\section*{What does a sum-frequency tilt angle near $39^\circ$ mean?}

\textbf{Question.} I am modelling vibrational sum-frequency generation (SFG) from the CH$_3$ symmetric stretch on a methyl-terminated amorphous oxide, a surface with no preferred in-plane direction. My exercise gives the signed ratio $\chi_{xzx}/\chi_{xxz}=-0.094$, with Fresnel and local-field factors already divided out. With an assumed hyperpolarizability ratio $R=\beta_{aac}/\beta_{ccc}=1.75$, I get a tilt of $39.3^\circ$ from the normal. Where do the formulas with $\langle\cos\theta\rangle$ and $\langle\cos^3\theta\rangle$ come from? Is there a model small enough to solve by hand? And does my result mean that the groups stand at this angle?

\section*{Answer}

One mode, two levels and four orientations give the whole susceptibility tensor. Your ratio fixes one property of the tilt distribution, $D=\langle\cos^3\theta\rangle/\langle\cos\theta\rangle$, and distributions with no group at your angle can have the same $D$.

\subsection*{Conventions and premises}

The $z$ axis is the outward surface normal. The molecular axes are $a,b,c$, with $c$ along the threefold axis, pointing from the carbon towards the plane of the hydrogens. Its unit vector is
\begin{equation}
\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),\qquad u\equiv\cos\theta .
\end{equation}
Each oscillating quantity is written as an amplitude times $e^{-i\omega t}$ plus the complex conjugate. The sum-frequency amplitudes of the dipole $\mathbf d$ of one group and of the dipole per area $\mathbf P$ define $\beta$ and $\chi$:
\begin{equation}
d_i=\beta_{ijk}E^{\rm vis}_jE^{\rm IR}_k,\qquad
P_i=\chi_{ijk}E^{\rm vis}_jE^{\rm IR}_k,\qquad
\chi_{ijk}=N\langle\beta_{ijk}\rangle .
\label{eq:def}
\end{equation}
Repeated indices are summed, $N$ is the number of groups per area, and the brackets average over orientations. No factor $\varepsilon_0$ is taken out.

The groups are identical and independent, have $C_{3v}$ symmetry, keep their orientations while the vibration dephases, and feel the same fields. The coupling is electric-dipole and is taken to first order in each field. The visible field is off resonance and acts through a real symmetric polarizability that depends on the vibrational coordinate (the Placzek approximation). Throughout, $\chi$ is the contribution of the symmetric stretch. All numbers below belong to this model.

\subsection*{One mode, two levels}

Let $Q$ be the mass-weighted coordinate of a harmonic mode of frequency $\omega_0$, and let the dipole and polarizability be linear in it, with slopes $\mu'_k=\partial\mu_k/\partial Q$ and $\alpha'_{ij}=\partial\alpha_{ij}/\partial Q$. The mode starts in its ground state $|0\rangle$. Since $Q$ connects $|0\rangle$ to $|1\rangle$ alone, with $Q_{01}=\sqrt{\hbar/2\omega_0}$, two levels suffice to first order in the infrared field.

With the coupling $-Q\,\boldsymbol\mu'\cdot\mathbf E^{\rm IR}(t)$ and a dephasing rate $\Gamma$, the density-matrix element $\rho_{10}$ obeys
\begin{equation}
\dot\rho_{10}=-(i\omega_0+\Gamma)\rho_{10}+\frac{i}{\hbar}Q_{01}\,\boldsymbol\mu'\cdot\mathbf E^{\rm IR}(t).
\end{equation}
For an infrared frequency $\omega$ and $g=Q_{01}\boldsymbol\mu'\cdot\mathbf E^{\rm IR}/\hbar$, the steady solution is
\begin{equation}
\rho_{10}=\frac{g\,e^{-i\omega t}}{\omega_0-\omega-i\Gamma}+\frac{g^*e^{i\omega t}}{\omega_0+\omega-i\Gamma}.
\end{equation}
The mean coordinate is $Q_{01}(\rho_{10}+\rho_{10}^*)$, and its amplitude at $e^{-i\omega t}$ is
\begin{equation}
Q_\omega=\frac{\boldsymbol\mu'\cdot\mathbf E^{\rm IR}}{2\omega_0}
\left[\frac{1}{\omega_0-\omega-i\Gamma}+\frac{1}{\omega_0+\omega+i\Gamma}\right]
=\frac{\boldsymbol\mu'\cdot\mathbf E^{\rm IR}}{\omega_0^2-(\omega+i\Gamma)^2}.
\end{equation}
This motion modulates the polarizability, so the visible field induces the dipole $d_i=\alpha'_{ij}Q_\omega E^{\rm vis}_j$ at the sum frequency. Comparison with \eqref{eq:def} gives
\begin{equation}
\beta_{ijk}=\frac{\alpha'_{ij}\,\mu'_k}{\omega_0^2-(\omega+i\Gamma)^2}.
\label{eq:beta}
\end{equation}
The mode must therefore be both Raman and infrared active. All components share one denominator, so their ratios are real and independent of $\omega$.

\subsection*{The tensor of one methyl group}

For a totally symmetric mode, $\boldsymbol\mu'$ and $\alpha'$ are invariant under the threefold rotation. Hence $\boldsymbol\mu'=\mu'_c\mathbf n$, and $\alpha'$ is diagonal in the molecular frame with $\alpha'_{aa}=\alpha'_{bb}$. With $R=\alpha'_{aa}/\alpha'_{cc}=\beta_{aac}/\beta_{ccc}$, equation \eqref{eq:beta} becomes, in the laboratory frame,
\begin{equation}
\beta_{ijk}=\beta_{ccc}\left[R\,\delta_{ij}+(1-R)\,n_in_j\right]n_k .
\label{eq:one}
\end{equation}
The angle of twist about the methyl axis does not appear.

To give $R$ a value, take three additive C--H bonds at tetrahedral angles, with unit vectors $\mathbf b_m$ satisfying $\mathbf b_m\cdot\mathbf n=1/3$. They stretch equally. Each contributes to $\alpha'$ a term proportional to $r\,\mathbb 1+(1-r)\mathbf b_m\mathbf b_m^{T}$, where $r$ is the ratio of the transverse to the longitudinal slope of the bond polarizability. The sum of $\mathbf b_m\mathbf b_m^{T}$ has eigenvalue $1/3$ along $\mathbf n$. Its trace is 3, so the two equal transverse eigenvalues are $4/3$. Then
\begin{equation}
R=\frac{3r+\tfrac43(1-r)}{3r+\tfrac13(1-r)}=\frac{4+5r}{1+8r}.
\end{equation}
An assumed $r=0.25$ gives your $R=1.75$.

\subsection*{Four sites}

Give all groups the same tilt, and put a quarter of them at each of the azimuths $\phi=0,\ \pi/2,\ \pi,\ 3\pi/2$. I call this arrangement a ring. With $s=\sin\theta$, its four axes are
\begin{equation}
\mathbf n=(s,0,u),\quad(0,s,u),\quad(-s,0,u),\quad(0,-s,u).
\end{equation}
Equation \eqref{eq:one} needs the averages of products of one and of three components of $\mathbf n$. Products odd in $n_x$ or in $n_y$ average to zero, which leaves
\begin{equation}
\langle n_z\rangle=u,\qquad
\langle n_x^2n_z\rangle=\langle n_y^2n_z\rangle=\tfrac12u(1-u^2),\qquad
\langle n_z^3\rangle=u^3 .
\end{equation}
Seven components of $\chi$ survive, with three distinct values:
\begin{equation}
\begin{aligned}
\chi_{xxz}=\chi_{yyz}&=N\beta_{ccc}\left[Ru+\tfrac12(1-R)u(1-u^2)\right],\\
\chi_{xzx}=\chi_{zxx}=\chi_{yzy}=\chi_{zyy}&=\tfrac12N\beta_{ccc}(1-R)u(1-u^2),\\
\chi_{zzz}&=N\beta_{ccc}\left[Ru+(1-R)u^3\right].
\end{aligned}
\label{eq:ring}
\end{equation}

These four sites give the same tensor as a uniform distribution of azimuths. Each component of \eqref{eq:one} is a combination of $e^{il\phi}$ with $|l|\le3$. For $l=\pm1,\pm2,\pm3$ the four-site average of $e^{il\phi}$ vanishes, as does its integral over the circle, and the $l=0$ term is the same in both.

Three sites at $\phi_0$, $\phi_0+2\pi/3$ and $\phi_0+4\pi/3$ fail to remove $l=\pm3$. They leave
\begin{equation}
\chi_{xxx}=\tfrac14N\beta_{ccc}(1-R)\sin^3\theta\,\cos3\phi_0 ,
\end{equation}
which changes when the sample is turned about its normal.

For $R\ne1$ and a common tilt $0<\theta<\pi/2$, no other choice of fewer than four equally weighted sites is isotropic either. Contract the first $l$ indices of $\chi$ with $\mathbf e=(1,i,0)$ and the rest with $\hat{\mathbf z}$, for $l=1,2,3$. Since $\mathbf e\cdot\mathbf e=\mathbf e\cdot\hat{\mathbf z}=0$, the result is $N\beta_{ccc}(1-R)s^lu^{3-l}\langle e^{il\phi}\rangle$. A rotation by $\psi$ about $z$ multiplies it by $e^{il\psi}$, so isotropy requires it to vanish. With $M\le3$ sites, the first $M$ power sums of the numbers $e^{i\phi_m}$ would then be zero. Newton's identities would make the product of these numbers zero, although each has modulus one. Four is the minimum.

\subsection*{The general statement}

An azimuthally isotropic surface is a mixture of rings, weighted by a distribution $f(u)$ normalized on $-1\le u\le1$. Because $\chi$ is additive, averaging \eqref{eq:ring} with $f$ gives
\begin{equation}
\begin{aligned}
\chi_{xxz}&=\tfrac12N\beta_{ccc}\left[(1+R)\langle\cos\theta\rangle-(1-R)\langle\cos^3\theta\rangle\right],\\
\chi_{xzx}&=\tfrac12N\beta_{ccc}(1-R)\left[\langle\cos\theta\rangle-\langle\cos^3\theta\rangle\right],\\
\chi_{zzz}&=N\beta_{ccc}\left[R\langle\cos\theta\rangle+(1-R)\langle\cos^3\theta\rangle\right].
\end{aligned}
\label{eq:general}
\end{equation}
The distribution enters through two odd moments, so the part of $f$ that is even in $u$ contributes nothing.

For $\langle u\rangle\ne0$, each component is $N\beta_{ccc}\langle u\rangle$ times a function of $R$ and $D=\langle u^3\rangle/\langle u\rangle$. The prefactor cancels from ratios, so $D$ is the only property of $f$ that they can fix. Your ratio is
\begin{equation}
q=\frac{\chi_{xzx}}{\chi_{xxz}}=\frac{(1-R)(1-D)}{(1+R)-(1-R)D},
\end{equation}
and for $R\ne0,1$ it inverts to
\begin{equation}
D=\frac{(1-R)-q(1+R)}{(1-R)(1-q)}.
\label{eq:invert}
\end{equation}
A second ratio determines $R$, because \eqref{eq:general} implies
\begin{equation}
\frac{\chi_{zzz}+2\chi_{xxz}}{\chi_{zzz}+2\chi_{xzx}}=1+2R .
\end{equation}

A single ring has $D=\cos^2\theta$. For $0<D\le1$ this defines the apparent tilt,
\begin{equation}
\theta_{\rm app}=\arccos\sqrt D .
\end{equation}
Reversing all groups changes the sign of $\chi$ and leaves its ratios unchanged, so they do not distinguish $\theta_{\rm app}$ from $\pi-\theta_{\rm app}$. Your data give $D=0.599$ and $\theta_{\rm app}=39.3^\circ$. The result depends on the assumed $R$: the choice $r=0$, or $R=4$, turns the same reading into $28.6^\circ$.

The four-site model also represents the general case. Any distribution with $\langle u\rangle>0$ and $0<D\le1$ has the same tensor, including its magnitude, as one ring at $\theta_{\rm app}$ with the density
\begin{equation}
N'=N\langle u\rangle/\sqrt D ,
\label{eq:equiv}
\end{equation}
since $N'\sqrt D=N\langle u\rangle$ and $N'D^{3/2}=N\langle u^3\rangle$.

\subsection*{Four surfaces in numbers}

Consider these model distributions:
\begin{itemize}
\item[A.] One ring with $u=\sqrt{3/5}$.
\item[B.] A fraction $7/23$ upright and the rest on a ring at $\theta=\pi/3$, so that $\langle u\rangle=15/23$ and $\langle u^3\rangle=9/23$.
\item[C.] The density $f=(1+u)/2$ over the whole sphere, with $\langle u\rangle=1/3$ and $\langle u^3\rangle=1/5$.
\item[H.] A uniform density over the outward hemisphere, with $\langle u\rangle=1/2$ and $\langle u^3\rangle=1/4$.
\end{itemize}
For $R=1.75$, and with $\chi$ in units of $N\beta_{ccc}$, equation \eqref{eq:general} gives
\begin{center}
\begin{tabular}{ccccccc}
\hline
 & $\chi_{xxz}$ & $\chi_{xzx}$ & $\chi_{zzz}$ & $q$ & $D$ & $\theta_{\rm app}$\\
\hline
A & $1.239$ & $-0.116$ & $1.007$ & $-0.09375$ & $3/5$ & $39.2^\circ$\\
B & $1.043$ & $-0.098$ & $0.848$ & $-0.09375$ & $3/5$ & $39.2^\circ$\\
C & $0.533$ & $-0.050$ & $0.433$ & $-0.09375$ & $3/5$ & $39.2^\circ$\\
H & $0.781$ & $-0.094$ & $0.688$ & $-0.1200$ & $1/2$ & $45.0^\circ$\\
\hline
\end{tabular}
\end{center}
Surfaces A, B and C have identical ratios. Yet B has no group at the apparent tilt, and in C a quarter of the groups point inwards. By \eqref{eq:equiv}, C has the same tensor as A with $0.430$ times as many groups per area. Surface H shows that breadth by itself does not imply $D=3/5$.

\subsection*{Where $3/5$ comes from}

In terms of the Legendre polynomials $P_1=u$ and $P_3=(5u^3-3u)/2$, one has $u^3=\tfrac35P_1+\tfrac25P_3$. Therefore
\begin{equation}
D=\frac35+\frac25\,\frac{\langle P_3\rangle}{\langle P_1\rangle}.
\end{equation}
The value $3/5$, with $\theta_{\rm app}=39.2^\circ$, occurs if and only if $\langle P_3\rangle=0$ while $\langle P_1\rangle\ne0$. Ring A sits on a zero of $P_3$. In B the two contributions to $\langle P_3\rangle$ cancel. In C the density is linear in $u$ and thus orthogonal to $P_3$. For H, on the other hand, $\langle P_3\rangle=-1/8$.

Broadening drives $D$ to $3/5$ when it removes $\langle P_3\rangle$ faster than $\langle P_1\rangle$. To construct such a family, start from a ring at $\theta_0<\pi/2$ and spread it by isotropic diffusion over the whole sphere, with a dimensionless width parameter $\tau$:
\begin{equation}
\frac{\partial f}{\partial\tau}=\frac{\partial}{\partial u}\left[(1-u^2)\frac{\partial f}{\partial u}\right].
\end{equation}
Multiply by $u$ or $u^3$ and integrate by parts twice. The boundary terms vanish with $1-u^2$, and the two moments obey a closed system:
\begin{equation}
\frac{d\langle u\rangle}{d\tau}=-2\langle u\rangle,\qquad
\frac{d\langle u^3\rangle}{d\tau}=6\langle u\rangle-12\langle u^3\rangle .
\end{equation}
It follows that $dD/d\tau=6-10D$. Let $\eta=\langle u\rangle/\cos\theta_0=e^{-2\tau}$ be the fraction of the polar order that remains. The solution is
\begin{equation}
D=\frac35+\left(\cos^2\theta_0-\frac35\right)\eta^5 .
\label{eq:broad}
\end{equation}
The prefactor $N\beta_{ccc}\langle u\rangle$ of the susceptibility falls as $\eta$, while the dependence of $D$ on the starting tilt falls as $\eta^5$. The apparent tilts are
\begin{center}
\begin{tabular}{cccc}
\hline
$\theta_0$ & $\eta=0.9$ & $\eta=0.7$ & $\eta=0.5$\\
\hline
$10^\circ$ & $25.2^\circ$ & $35.5^\circ$ & $38.6^\circ$\\
$30^\circ$ & $33.9^\circ$ & $37.7^\circ$ & $39.0^\circ$\\
$60^\circ$ & $51.2^\circ$ & $42.6^\circ$ & $39.9^\circ$\\
$80^\circ$ & $59.1^\circ$ & $44.8^\circ$ & $40.3^\circ$\\
\hline
\end{tabular}
\end{center}
Since $0<\cos^2\theta_0\le1$, equation \eqref{eq:broad} confines the apparent tilt at $\eta=0.5$ to the interval from $38.5^\circ$ to $40.3^\circ$, whatever the starting tilt.

All four curves flatten onto $39.2^\circ$ as the polar order is lost, and below $\eta=0.5$ they are hard to tell apart. They show $\theta_{\rm app}$ from \eqref{eq:broad} against $\eta$ for rings that start at $\theta_0=10^\circ$, $30^\circ$, $60^\circ$ and $80^\circ$. Each gives back its starting tilt only at $\eta=1$, where the ring is still sharp.

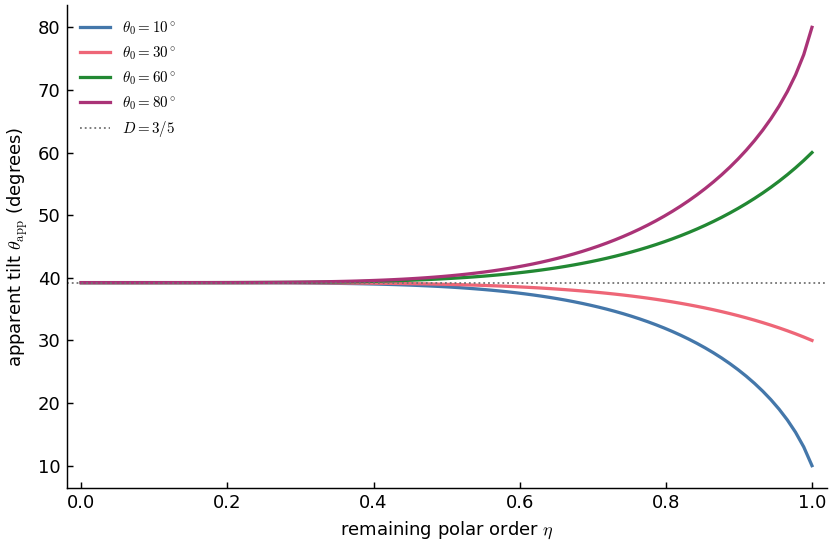

Your reading is reproduced by a sharp ring at $39.3^\circ$, and equally by a ring at $80^\circ$ broadened to $\eta=0.28$. These two surfaces have $\langle\cos\theta\rangle=0.774$ and $0.049$, respectively. An absolute susceptibility, together with an independently known $N\beta_{ccc}$, would separate them through
\begin{equation}
\chi_{zzz}+2\chi_{xzx}=N\beta_{ccc}\langle\cos\theta\rangle .
\end{equation}
Distributions that share both $\langle\cos\theta\rangle$ and $\langle\cos^3\theta\rangle$ have the same tensor \eqref{eq:general} at equal $N$, and remain indistinguishable by SFG from this mode.